# Ground-state energy and absorption lines of a quantum dot

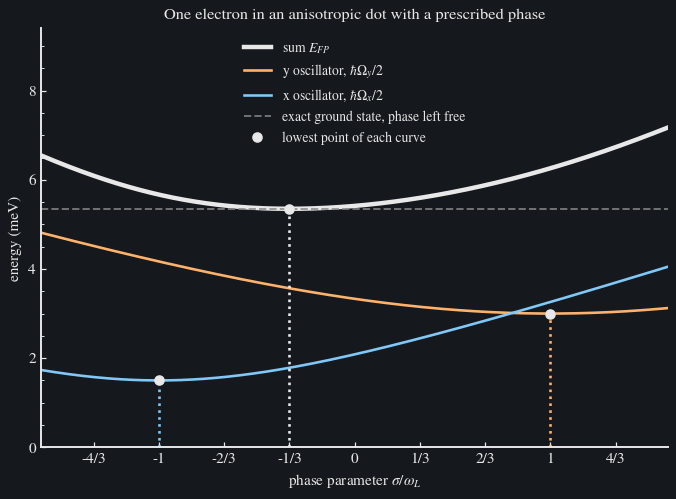

One electron sits in a two-dimensional harmonic dot, with different confinement along x and y, in a perpendicular magnetic field. The model leaves out spin. Its wavefunction is written as $\rho\,e^{i\Phi}$ with the phase fixed at $\Phi = m\sigma xy/\hbar$ (symmetric gauge, $\omega_L$ the Larmor frequency), and only the real amplitude $\rho$ is optimized. The amplitude then behaves as two independent oscillators, whose zero-point energies are the coloured curves.

Tunnelling spectroscopy can locate the ground level, given a reference for the bottom of the well. Far-infrared absorption measures excitation energies instead. For the real electron, whose phase is free, the two absorption energies $E_1$ and $E_2$ are those of the normal modes in the field.

**At which energies does this dot absorb?**

**A.** 3.0 and 6.0 meV  
**B.** 3.6 and 7.1 meV  
**C.** 2.1 and 8.6 meV  
**D.** 4.2 and 6.7 meV

## Answer: C

The ground-state energy is the zero-point energy of the two normal modes, so $E_1+E_2$ is twice the height of the dashed line, about 10.7 meV.

A second condition comes from the equations of motion, which give

$$(\omega_x^2-\omega^2)(\omega_y^2-\omega^2)=4\omega_L^2\omega^2 .$$

The product of the two roots for $\omega^2$ is $\omega_x^2\omega_y^2$, whatever the field. Hence $E_1E_2=\hbar\omega_x\,\hbar\omega_y$. The bare confinement energies are twice the heights of the coloured minima, because there the flow adds nothing to the confinement along that axis. Their product is 18 meV². Together,

$$E_{1,2}=\tfrac12\left(10.7\mp\sqrt{10.7^2-4\times18}\right)\ \text{meV}\approx 2.1\ \text{and}\ 8.6\ \text{meV}.$$

## Why the others fail

**A** has the right product but the wrong sum. These are the absorption energies without a field. The coloured minima lie at different $\sigma$, so no single phase reaches both.

**B** has the right sum but the wrong product. It doubles the coloured heights on the white dotted line, where the fixed-phase energy is exact. That exactness belongs to the ground state alone. Freeing the phase restores a coupling between the x and y oscillators that has no effect on the ground state but mixes the two one-quantum states. It pushes their energies apart by equal amounts, which leaves the sum unchanged.

**D** fails both tests, the product most clearly, at about 28 meV². It doubles the coloured heights at $\sigma=0$, where the white curve already runs slightly above the dashed line: here even the ground state has the wrong phase.